Appendix: Interdiffusivity of a Si/SiGe superlattice from the decay of its X-ray satellites

PROBLEM

A model superlattice of Si and dilute Si₁₋ₓGeₓ, coherent with its (001) Si substrate, is annealed at 850 °C. After each anneal it is cooled to the same room temperature, and a symmetric 004 scan is recorded with the wavelength λ = 0.15406 nm. The Bragg angles of the satellites n = −1 and n = +1 are

θ₋₁ = 34.02°, θ₊₁ = 35.09°.

Each anneal lasts τ = 3600 s at temperature; heating and cooling are taken to add no diffusion. The integrated counts I₁ of the satellite n = +1, with zero background, are:

Total annealing time | I₁ (counts)
0 | 52000
τ | 36400
2τ | 25200
3τ | 17700
4τ | 12300

The starting profile is assumed to be x = xₘ cos⁴(πζ/Λ), with period Λ and an assumed peak Ge fraction xₘ = 0.01. Two further parameters are assumed: the (004) plane spacing grows by the relative amount β = 0.07 per unit of x, and the scattering amplitude of a plane grows by the relative amount α = 1.5 per unit of x.

Find (a) the period Λ, (b) the interdiffusivity D and its counting uncertainty, and (c) the fraction of its starting intensity that the satellite n = +2 keeps after the first anneal.

SOLUTION

1. Decay of the composition harmonics

Let ζ be the coordinate along the growth direction in a reference lattice with the mean plane spacing d at room temperature. D is referred to this coordinate. Write the deviation from the mean composition as

u(ζ,t) = x − x̄ = Σₖ uₖ(t) exp(2πikζ/Λ), with u₀ = 0.

For constant D, Fick's second law is ∂u/∂t = D ∂²u/∂ζ². Each harmonic then obeys duₙ/dt = −(2πn/Λ)² D uₙ, so that

uₙ(t) = uₙ(0) exp(−4π²n²Dt/Λ²).

2. From composition to satellite intensity

The superlattice stays coherent, so β, d and Λ are constant. A plane at ζ is displaced by w(ζ), where dw/dζ = βu. For n ≠ 0 the harmonics of w are

wₙ = βΛuₙ/(2πin).

Let P periods contain M planes, at ζⱼ = jd with d = PΛ/M. With f̄ the scattering amplitude at the mean composition, the kinematic amplitude is

F(q) = f̄ Σⱼ [1 + αu(ζⱼ)] exp{−iq[ζⱼ + w(ζⱼ)]}.

Satellite n lies at qₙ = 2π/d + 2πn/Λ. To first order in u, the summand becomes exp(−iqₙζⱼ)(1 + αu − iqₙw). Summation over the planes selects harmonic n, provided that the harmonics k present satisfy |k − n| < Λ/d. Hence

Fₙ = M f̄ (α − pₙ/n) uₙ, with pₙ = qₙβΛ/(2π).

The bracket includes both the scattering contrast and the strain, and it does not change with time. If it is not zero, Iₙ ∝ |Fₙ|² ∝ |uₙ|², and

d ln Iₙ/dt = −8π²n²D/Λ².

The premises are kinematic diffraction, constant D, and a modulation so small that the term linear in uₙ dominates Fₙ throughout the anneal. For n = 2 this last premise is examined in step 5.

3. Period

Since q = 4π sin θ/λ and q₊₁ − q₋₁ = 4π/Λ,

Λ = λ/(sin θ₊₁ − sin θ₋₁) = 0.15406 nm/(0.57486 − 0.55948) = 10.0 nm.

4. Interdiffusivity

For n = 1, ln I₁ falls linearly with time at the rate k = 8π²D/Λ². With yⱼ = ln I₁(jτ), an unweighted least-squares line through the five equally spaced points gives

kτ = (2y₀ + y₁ − y₃ − 2y₄)/10 = 0.3604.

Division by τ gives k = 1.00 × 10⁻⁴ s⁻¹, and therefore

D = kΛ²/(8π²) = (1.00 × 10⁻⁴ s⁻¹)(1.00 × 10⁻⁸ m)²/(8π²) = 1.27 × 10⁻²² m²/s = 1.27 × 10⁻¹⁸ cm²/s.

For independent Poisson counts, first-order error propagation gives ln I₁ the variance 1/I₁. The standard uncertainty of kτ is then

σ(kτ) = (1/10)[4/I₁(0) + 1/I₁(τ) + 1/I₁(3τ) + 4/I₁(4τ)]^½ = 0.0022.

With Λ held fixed, the counting uncertainty of D is Dσ(kτ)/(kτ) = 7.8 × 10⁻²⁵ m²/s.

5. Second satellite

The linear law gives the rate 4k for n = 2, and thus

I₂(τ)/I₂(0) = exp(−4kτ) = 0.237.

The first harmonic also contributes to this satellite through its square. The second-order terms of the summand are −iq₂αuw and −q₂²w²/2. Their parts at harmonic 2 are −αp₂u₁² and +p₂²u₁²/2, which add up to −p₂(α − p₂/2)u₁². To second order,

F₂ = M f̄ (α − p₂/2)(u₂ − p₂u₁²).

The starting profile expands as

cos⁴(πζ/Λ) = 3/8 + (1/2) cos(2πζ/Λ) + (1/8) cos(4πζ/Λ),

so u₁(0) = xₘ/4 and u₂(0) = xₘ/16. The ratio of the quadratic to the linear term is therefore

r(t) = p₂u₁²/u₂ = p₂xₘ exp(kt).

It grows with time because u₂ decays faster than u₁². The linear law for n = 2 thus requires r ≪ 1 up to the end of the anneal.

Here q₂ = 4π sin θ₊₁/λ + 2π/Λ = 47.5 nm⁻¹ and p₂ = 5.30. This gives r(0) = 0.0530 and r(τ) = 0.0760. With the quadratic term retained,

I₂(τ)/I₂(0) = exp(−4kτ) {[1 − r(τ)]/[1 − r(0)]}² = 0.225.

This is below the linear value, since the quadratic term opposes the linear one and its share grows.

How strongly does the fraction kept by the second satellite depend on the assumed peak Ge fraction xₘ? The plot shows I₂(τ)/I₂(0) after one anneal of 3600 s against xₘ, from the linear law and with the quadratic term retained, for fixed β = 0.07 and the values of Λ and kτ found above. The two results agree in the limit of vanishing xₘ, and the value with the quadratic term falls further below the constant linear value as xₘ grows.

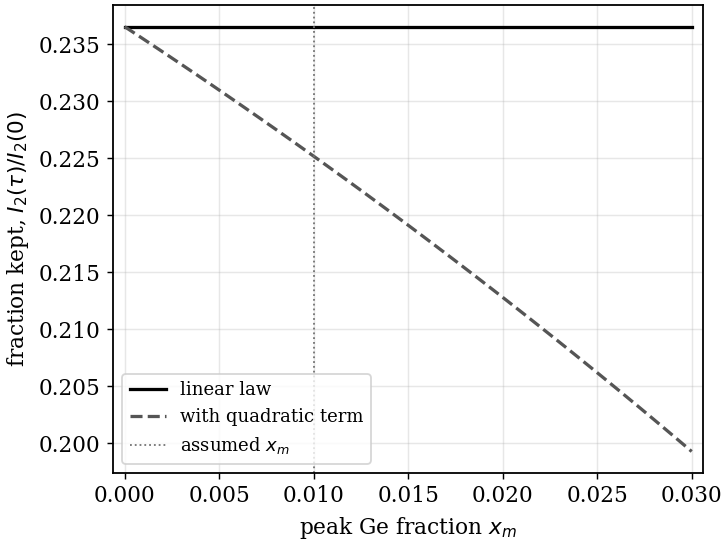

6. Check of the first satellite

The same test applies to the data behind D. Let the starting profile diffuse with the D found above, and evaluate F₁ without expansion in u, replacing the sum over planes by an integral over one period. After four anneals the intensity ratio is 0.2358, against exp(−4kτ) = 0.2365 from the linear law.

RESULTS

(a) Λ = 10.0 nm.

(b) D = 1.27 × 10⁻²² m²/s at 850 °C, with a counting uncertainty of 7.8 × 10⁻²⁵ m²/s.

(c) The second satellite keeps the fraction 0.225 of its starting intensity after the first anneal; the linear law alone gives 0.237. The value with the quadratic term belongs to the model with the assumed xₘ and β.